**Closed-form nuclear shielding of the Dirac hydrogenic ground state**

**1. Premises and result**

One electron (charge −e, mass m) moves in the field of a fixed point nucleus of charge Ze. The nucleus carries a point magnetic dipole μ. A uniform field B is applied. Both μ and B lie along z. The electron obeys the Dirac equation; radiative corrections and nuclear recoil are left out. The energy is taken to first order in μ and to first order in B.

Notation: α is the fine-structure constant, ζ = Zα, and γ = √(1 − ζ²). It is assumed that γ > 1/2, that is ζ < √3/2.

The shielding σ is defined by the part of the total energy that is bilinear in μ and B:

E(μ,B) = −(1 − σ) μB.

The bare nuclear moment contributes −μB, so the electron contributes +σμB.

To be shown:

σ = −(4Zα²/9) [ 1/3 − 1/(6(1+γ)) + 2/γ − 3/(2γ−1) ]
  = (Zα²/3) [ 1 + (97/36)(Zα)² + O((Zα)⁴) ].

**2. Perturbation formula**

Let τ be the vector of Pauli matrices. Let D be the vector of Dirac matrices with off-diagonal blocks τ and zero diagonal blocks, and β = diag(1, 1, −1, −1). In SI units

H = c D·(p + eA) + βmc² − Zαħc/r.

The vector potentials are A_B = ½ B×r and A_μ = (μ₀/4π) μ×r/r³. With r̂ = r/r and

w = D·(ẑ×r̂),

the two perturbations are

V_B = (ecB/2) r w,  V_μ = (μ₀ecμ/4π) r⁻² w.

Both commute with J_z. They therefore do not mix the two ground states m = ±1/2, and each m can be treated by itself. A rotation by π about x interchanges the two states and reverses the sign of w. The bilinear energy contains w twice, so it is the same for both. Take m = +1/2 and call the state ψ₀.

The field B changes ψ₀ to first order by R V_B ψ₀. Here R is the reduced resolvent: it inverts E₀ − H₀ on the complement of ψ₀ and gives zero on ψ₀. The expectation value of V_μ then has the part linear in B

σμB = 2 Re ⟨V_μψ₀ | R V_Bψ₀⟩.

Since e²μ₀/4π = αħ/c, the prefactors combine to

2 · (ecB/2) · (μ₀ecμ/4π) = αħc μB.

From here on lengths are in ħ/(mc) and energies in mc². The remaining matrix element has dimension 1/(length × energy), which supplies a factor 1/(ħc). Hence

σ = α Re ⟨r⁻²wψ₀ | R r wψ₀⟩. (1)

**3. Radial equations and ground state**

Let χ_κ be normalised spin-angle functions with m = 1/2 and

(τ·l)χ_κ = −(κ+1)χ_κ,  τ_r χ_κ = −χ_{−κ},  τ_r = τ·r̂.

A state of channel κ has upper part (P/r)χ_κ and lower part i(Q/r)χ_{−κ}. It is written as the pair (P, Q), with scalar product ∫(P₁P₂ + Q₁Q₂)dr. The identity τ·p = −iτ_r(∂_r − τ·l/r), with ħ = 1, gives the radial Hamiltonian

h_κ(P,Q) = ( (1 − ζ/r)P − Q′ + κQ/r , P′ + κP/r − (1 + ζ/r)Q ).

Define p = √((1+γ)/2) and q = √((1−γ)/2). Then

p² + q² = 1,  p² − q² = γ,  2pq = ζ,
ζp = (1+γ)q,  ζq = (1−γ)p.

Let f = N r^γ e^(−ζr) with ∫f²dr = 1. For constants u, v and a power k, differentiation gives

(γ − h_κ)[f r^k (u,v)] = f r^k M(u,v) + f r^(k−1) L_k(u,v), (2)

M(u,v) = 2(qu + pv)(−q, p),
L_k(u,v) = ( ζu + (k+γ−κ)v , −(k+γ+κ)u + ζv ).

For the pair (p, −q) the relations above give

M(p,−q) = 0,  L_k(p,−q) = ( (1+κ−k)q , −(1+κ+k)p ). (3)

With κ = −1 and k = 0 both terms of (2) vanish. So

φ = f (p, −q)

is the normalised ground state, with E₀ = γ. Write ⟨r^k⟩ = ∫f² r^k dr. The gamma-function integral gives

⟨r⟩ = (2γ+1)/(2ζ),  ⟨r⁻¹⟩ = ζ/γ,  ⟨r⁻²⟩ = 2ζ²/(γ(2γ−1)).

The last integral converges because γ > 1/2.

**4. Angular reduction**

The ground state has χ_{−1} = |↑⟩/√(4π). Let s = τ·(ẑ×r̂). The product rule for Pauli matrices gives

τ_zτ_r = cosθ + is,  τ_rτ_z = cosθ − is.

The function cosθ χ_{−1} has l = 1 and m = 1/2, so it is a combination of χ₁ and χ_{−2}. Its overlap with χ₁ = −τ_rχ_{−1} is minus the angular average of cos²θ, which is −1/3. Its squared norm is 1/3. The remaining squared coefficient is 1/3 − 1/9 = 2/9. With the phase of χ_{−2} chosen accordingly,

cosθ χ_{−1} = −(1/3)χ₁ + (√2/3)χ_{−2}.

Using τ_zχ_{−1} = χ_{−1},

sχ_{−1} = i(τ_r − cosθ)χ_{−1} = −i[ (2/3)χ₁ + (√2/3)χ_{−2} ],
sχ₁ = i(1 − cosθ τ_r)χ_{−1} = i[ (2/3)χ_{−1} + (√2/3)χ₂ ].

The operator w applies s and exchanges upper and lower parts. Applied to the ground state (P, Q) it therefore gives

−(2/3)(Q, P) in channel κ = −1,
−(√2/3)(Q, P) in channel κ = +2.

Here (Q, P) = f(−q, p). Define the radial sources

u_B = r f(−q, p),  u_μ = r⁻² f(−q, p).

Equation (1) becomes

σ = α[ (4/9)S₋₁ + (2/9)S₂ ],  S_κ = ∫ u_μ·x_B dr. (4)

In each channel x_B is the resolvent of h_κ applied to u_B. For κ = −1 it is the reduced resolvent.

**5. Channel κ = −1**

The ground-state component of the source is

ε = ∫φ·u_B dr = −2pq⟨r⟩ = −ζ⟨r⟩ = −(γ + 1/2).

The function x_B must satisfy

(γ − h₋₁)x_B = u_B − εφ,  ∫φ·x_B dr = 0.

Try x_B = f[ r(u,v) + t(p,−q) ]. By (2) and (3) the t term drops out of the left side. Comparing powers of r requires

qu + pv = 1/2,
ζu + (γ+2)v = −εp,
−γu + ζv = εq.

The last two equations have determinant ζ² + γ² + 2γ = 1 + 2γ and the solution

u = (2γ+3)q/2,  v = (2γ−1)p/2.

Check of the second equation, with ζq = (1−γ)p:
½[(2γ+3)(1−γ) + (γ+2)(2γ−1)]p = ½(2γ+1)p = −εp.

Check of the third, with ζp = (1+γ)q:
½[−γ(2γ+3) + (2γ−1)(1+γ)]q = −½(2γ+1)q = εq.

Check of the first:
½[(2γ+3)q² + (2γ−1)p²] = ½[2γ + 3q² − p²] = ½[2γ + 1 − 2γ] = 1/2.

Orthogonality fixes t. Since pu − qv = 2pq = ζ,

ζ⟨r⟩ + t = 0,  t = −(γ + 1/2).

This x_B is square integrable. For γ > 1/2 the operator h₋₁ is essentially self-adjoint, and γ is a simple eigenvalue. So x_B is the required function.

The overlap with u_μ is

S₋₁ = (−qu + pv)⟨r⁻¹⟩ − 2pq t⟨r⁻²⟩.

Here −qu + pv = ½[2γ(p²−q²) − 3q² − p²] = ½(2γ² + γ − 2). With ζ² = 1 − γ²,

S₋₁ = (ζ/γ)[ (2γ²+γ−2)/2 + (2γ+1)(1−γ²)/(2γ−1) ].

Over the common denominator 2(2γ−1) the numerator is

(4γ³ − 5γ + 2) + (4γ + 2 − 4γ³ − 2γ²) = 4 − γ − 2γ².

Therefore

S₋₁ = ζ(4 − γ − 2γ²) / (2γ(2γ−1)). (5)

**6. Channel κ = +2**

First, x_B exists. Put Γ = √(4−ζ²). The bound energies of h₂ have the Sommerfeld form [1 + ζ²/(n+Γ)²]^(−1/2) with integer n ≥ 0. The ground energy is γ = [1 + ζ²/γ²]^(−1/2). Since Γ > γ, every bound energy of h₂ lies above γ. The continuum has |E| ≥ 1. So γ is not in the spectrum of h₂, and (γ − h₂)x_B = u_B has one square-integrable solution.

It is easier to solve the equation with the other source,

(γ − h₂)x_μ = u_μ,

and to transfer the resolvent. For two real pairs x and y, integration by parts gives

∫[ y·(γ−h₂)x − x·(γ−h₂)y ]dr = [ y₁x₂ − y₂x₁ ] between 0 and ∞. (6)

Try x_μ = f[ r⁻¹(u,v) + t(p,−q) ]. The power r⁻² in (2) requires

ζu + (γ−3)v = −q,  −(γ+1)u + ζv = p.

The solution is v = 0 and u = −1/(2p), because ζ = 2pq and 1+γ = 2p².

The power r⁻¹ requires M(u,0) + t L₀(p,−q) = 0. By (3), L₀(p,−q) = 3(q,−p), so

2qu(−q,p) − 3t(−q,p) = 0,  t = 2qu/3 = −q/(3p).

The power r⁰ gives tM(p,−q) = 0, which holds. Thus

x_μ = f[ −(1/(2p)) r⁻¹ (1,0) − (q/(3p))(p,−q) ].

Now set y = x_B and x = x_μ in (6) and examine the boundary terms.

- Near r = 0 the homogeneous solutions behave as r^Γ and r^(−Γ). The second is not square integrable, since Γ > 1/2. The source u_B is of order r^(γ+1), and it produces a particular solution of order r^(γ+2). As Γ < 2 + γ, x_B is of order r^Γ. The function x_μ is of order r^(γ−1). The boundary term is of order r^(Γ+γ−1) and vanishes, since Γ > 1 and γ > 0.
- At large r both x_B and h₂x_B are square integrable, hence so is x_B′, and x_B stays bounded. The function x_μ decays exponentially, so the boundary term vanishes.

Hence S₂ = ∫x_B·u_μ dr = ∫u_B·x_μ dr. Inserting x_μ,

S₂ = q/(2p) + (2q²/3)⟨r⟩.

With q/p = ζ/(1+γ) and 2q² = 1−γ = ζ²/(1+γ),

S₂ = ζ/(2(1+γ)) + ζ(2γ+1)/(6(1+γ)) = ζ(γ+2)/(3(1+γ)). (7)

**7. Assembly**

Insert (5) and (7) in (4), with αζ = Zα²:

σ = (2Zα²/9)[ (4−γ−2γ²)/(γ(2γ−1)) + (γ+2)/(3(1+γ)) ].

Partial fractions give

(4−γ−2γ²)/(γ(2γ−1)) = −1 − 4/γ + 6/(2γ−1),
(γ+2)/(3(1+γ)) = 1/3 + 1/(3(1+γ)).

Their sum is −2[ 1/3 − 1/(6(1+γ)) + 2/γ − 3/(2γ−1) ]. Therefore

σ = −(4Zα²/9)[ 1/3 − 1/(6(1+γ)) + 2/γ − 3/(2γ−1) ]. (8)

**8. Expansion in Zα**

Let K(γ) be the bracket in (8). At γ = 1,

K(1) = 1/3 − 1/12 + 2 − 3 = −3/4.

Its derivative is

K′(γ) = 1/(6(1+γ)²) − 2/γ² + 6/(2γ−1)²,  K′(1) = 1/24 − 2 + 6 = 97/24.

With γ − 1 = −ζ²/2 + O(ζ⁴),

K = −3/4 − (97/48)ζ² + O(ζ⁴).

Multiplication by −4Zα²/9 gives

σ = (Zα²/3)[ 1 + (97/36)(Zα)² + O((Zα)⁴) ]. (9)

The leading term Zα²/3 is the nonrelativistic Lamb value for the 1s state. At this order S₋₁ = S₂ = ζ/2, so channel κ = −1 supplies two thirds of σ and channel κ = +2 one third.

How far up in nuclear charge can the expansion (9) stand in for the closed form (8)? The plot shows both against Z for the fixed point nucleus, divided by the leading term Zα²/3. The two curves run together for light nuclei, but for heavy ones the closed form rises increasingly above the two-term expansion.

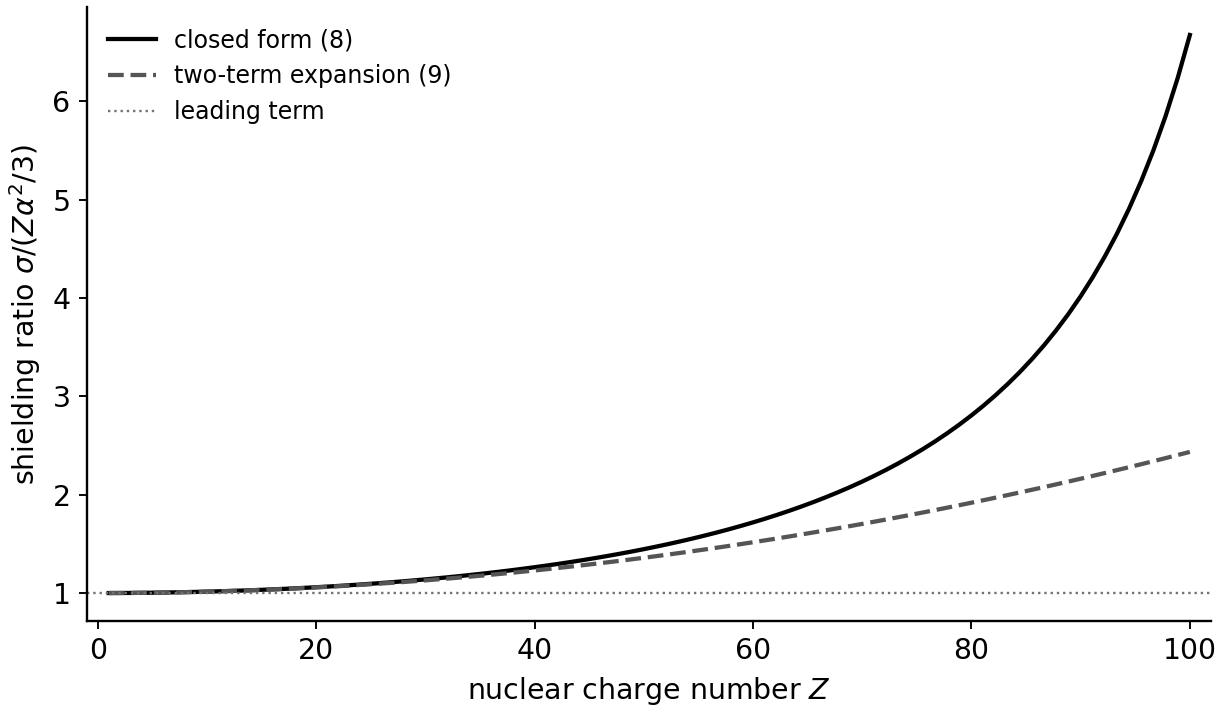

**9. Numerical illustration: the hydrogen atom**

Set Z = 1. Then Zα = 0.00729735 and γ = 0.99997337. The shielding is dimensionless and is given in ppm (parts per million).

Leading term Zα²/3: 17.75045 ppm
Channel κ = −1, (4/9)αS₋₁: 11.83616 ppm
Channel κ = +2, (2/9)αS₂: 5.916843 ppm
Closed form (8): 17.75300 ppm
Relativistic correction, (8) minus leading term: 0.002547 ppm
Correction from the (97/36)(Zα)² term of (9): 0.002547 ppm

The last two entries agree to better than one part in a thousand. For a fixed point nucleus, without radiative corrections, the hydrogen atom in its ground state thus has σ = 17.75300 ppm.